# Finest bar pitch resolved by an overlay microscope

## Problem

An overlay microscope images a target made of long parallel bars in air. The wavelength is $\lambda=$ 633 nm, the numerical aperture of the imaging path is $\mathrm{NA}=$ 0.5, and the illumination fills a centred disc with coherence factor

$$\sigma=\frac{\mathrm{NA}_{\text{condenser}}}{\mathrm{NA}}=0.3.$$

The illumination has its own aperture stop, so $\sigma$ can be set independently of $\mathrm{NA}$.

The bars and the spaces between them each take up half of the pitch $p$. In the model, the bars reflect with the assumed real amplitude $r_a=$ 0.8 and the spaces with the assumed real amplitude $r_b=$ 0.4.

Find:

1. the pitch above which the grating is imaged with contrast;
2. the contrast at a pitch of 1100 nm;
3. the coherence factor that must be exceeded to image a pitch of 800 nm;
4. the pitch limit when $\sigma$ is raised to 1.2.

**Premises.** The imaging is scalar, in focus and free of aberrations, with a circular pupil that transmits uniformly. The source disc is uniformly bright and its points are mutually incoherent. The grating is thin, so its diffraction amplitudes do not depend on the direction of illumination. Contrast means $V=(I_{\max}-I_{\min})/(I_{\max}+I_{\min})$.

## Solution

### Step 1: Place the orders in the pupil

Let $x$ run across the bars. Describe each plane wave by the part of its unit direction vector that lies in the target plane, divided by $\mathrm{NA}$. In these dimensionless coordinates the pupil is the disc of radius 1, and the source is the disc $|\mathbf s|\le\sigma$.

The grating changes the in-plane wavevector by multiples of $2\pi/p$. Light from source point $\mathbf s$ therefore leaves in orders $m$ located at

$$\mathbf s_m=\mathbf s+m\,q\,\hat{\mathbf x},\qquad q=\frac{\lambda}{p\,\mathrm{NA}}.$$

One order alone gives a uniform intensity. Because the source points are incoherent, their intensities add, and a sum of uniform intensities is uniform. Contrast thus requires at least two orders from the same source point to pass the pupil.

### Step 2: Find the cutoff

**Case $\sigma\le1$.** The zero order passes for every source point. Any other order lies at least $q-\sigma$ from the pupil centre. If $q>1+\sigma$, this distance exceeds 1, so the zero order passes alone and the image is uniform.

If $q<1+\sigma$, source points near $\mathbf s=-\sigma\hat{\mathbf x}$ send both the zero order and the order $+1$ through the pupil. Points near the opposite edge do the same with the order $-1$.

**Case $\sigma>1$.** Two different orders are at least $q$ apart, while two points in the pupil are at most one pupil diameter apart. If $q$ exceeds this diameter, there is no contrast. If $q$ is smaller, source points near $-\hat{\mathbf x}$ let the orders 0 and $+1$ pass together.

It remains to check that the contributions do not cancel. With $x=0$ at the centre of a bar, the amplitudes of the orders are

$$c_0=\frac{r_a+r_b}{2},\qquad c_{\pm1}=c_1=\frac{r_a-r_b}{\pi},$$

and all even orders except the zero order vanish. Modulation with period $p$ comes from pairs of neighbouring orders. One member of each such pair is even, so the pairs $(0,+1)$ and $(0,-1)$ alone contribute. Both do so with the same product $c_0c_1>0$, and their contributions add.

At the cutoff itself, the contributing source region has shrunk to a point of zero area, and the contrast is zero. The grating is therefore imaged with contrast when

$$\boxed{\,p>p_{\min}=\frac{\lambda}{\mathrm{NA}\,[1+\min(\sigma,1)]}\,}$$

For the given microscope,

$$p_{\min}=\frac{633\ \text{nm}}{0.5\times(1+0.3)}=973.8\ \text{nm}.$$

### Step 3: Calculate the contrast at 1100 nm

The order spacing in the pupil is

$$q=\frac{633\ \text{nm}}{1100\ \text{nm}\times 0.5}=1.151.$$

It lies between 1 and $1+\sigma$. Orders beyond $\pm1$ are at least $2q-\sigma>1$ from the pupil centre and are blocked. The orders $+1$ and $-1$ cannot pass together, because

$$\frac{|\mathbf s+q\hat{\mathbf x}|^2+|\mathbf s-q\hat{\mathbf x}|^2}{2}=|\mathbf s|^2+q^2>1.$$

Let $f$ be the fraction of the source area for which the order $-1$ passes. By symmetry, the order $+1$ passes for an equal, separate fraction. Averaging the intensity over the source gives

$$\begin{aligned}
I(x)&=(1-2f)c_0^2+2f\left[c_0^2+c_1^2+2c_0c_1\cos\frac{2\pi x}{p}\right]\\
&=c_0^2+2fc_1^2+4fc_0c_1\cos\frac{2\pi x}{p},
\end{aligned}$$

and hence

$$V=\frac{4fc_0c_1}{c_0^2+2fc_1^2}.$$

The fraction $f$ follows from the overlap of two discs: the source disc of radius $\sigma$, and a disc of radius 1 whose centre is a distance $q$ away. Their common chord lies at a distance $d$ from the source centre and has half-length $h$. Equating $h^2=\sigma^2-d^2$ with $h^2=1-(q-d)^2$ gives

$$d=\frac{q^2+\sigma^2-1}{2q}=0.180,\qquad h=\sqrt{\sigma^2-d^2}=0.240.$$

A circular segment of radius $R$, cut off at distance $b$ from the centre, has area $R^2\arccos(b/R)-b\sqrt{R^2-b^2}$. Adding the segments on the two sides of the chord and dividing by the source area gives

$$f=\frac{\sigma^2\arccos(d/\sigma)+\arccos(q-d)-qh}{\pi\sigma^2}=0.175.$$

The assumed reflection amplitudes give $c_0=$ 0.600 and $c_1=$ 0.127. The contrast is therefore

$$V=0.147.$$

This is 14.7 %, a result of the model with the assumed amplitudes. In the limit $\sigma\to0$, the cutoff would be $\lambda/\mathrm{NA}=$ 1266 nm, and the same grating would have no contrast. The oblique rays from the extended source make it visible.

### Step 4: Choose $\sigma$ for 800 nm

Set $p_{\min}=p$ in the formula for $\sigma\le1$ and solve for the threshold:

$$\sigma_{\text{th}}=\frac{\lambda}{p\,\mathrm{NA}}-1
=\frac{633\ \text{nm}}{800\ \text{nm}\times 0.5}-1=0.583.$$

The coherence factor must exceed this value, since the contrast is zero at the threshold. The original setting of 0.3 is too small.

### Step 5: Raise $\sigma$ to 1.2

The condenser now has a numerical aperture of $1.2\times 0.5=0.60$, which is possible in air. Since $\sigma>1$, the pupil diameter sets the cutoff, and the formula of Step 2 with $\min(\sigma,1)=1$ gives

$$p_{\min}=633.0\ \text{nm}.$$

This is the same limit as at $\sigma=1$. The additional source area beyond the pupil radius does not lower it.

The pitch limit $p_{\min}$ is plotted against the coherence factor $\sigma$, with $\lambda=$ 633 nm and $\mathrm{NA}=$ 0.5 held fixed. It falls as $\sigma$ rises to 1 and stays constant beyond. The curve reaches the pitch of 800 nm at the threshold $\sigma_{\text{th}}=$ 0.583 found in Step 4.

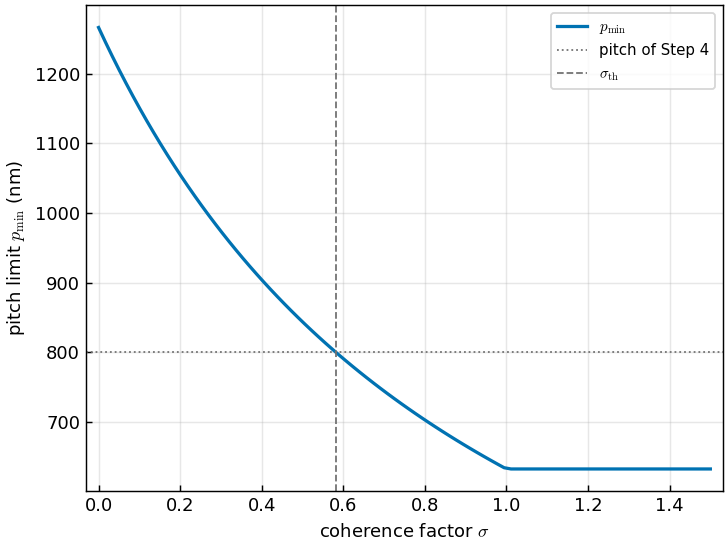

## Answers

| Quantity | Result |
|---|---|
| Pitch limit at $\sigma=$ 0.3 | 973.8 nm |
| Model contrast at 1100 nm pitch | 14.7 % |
| Threshold $\sigma$ for 800 nm pitch | 0.583 |
| Pitch limit at $\sigma=$ 1.2 | 633.0 nm |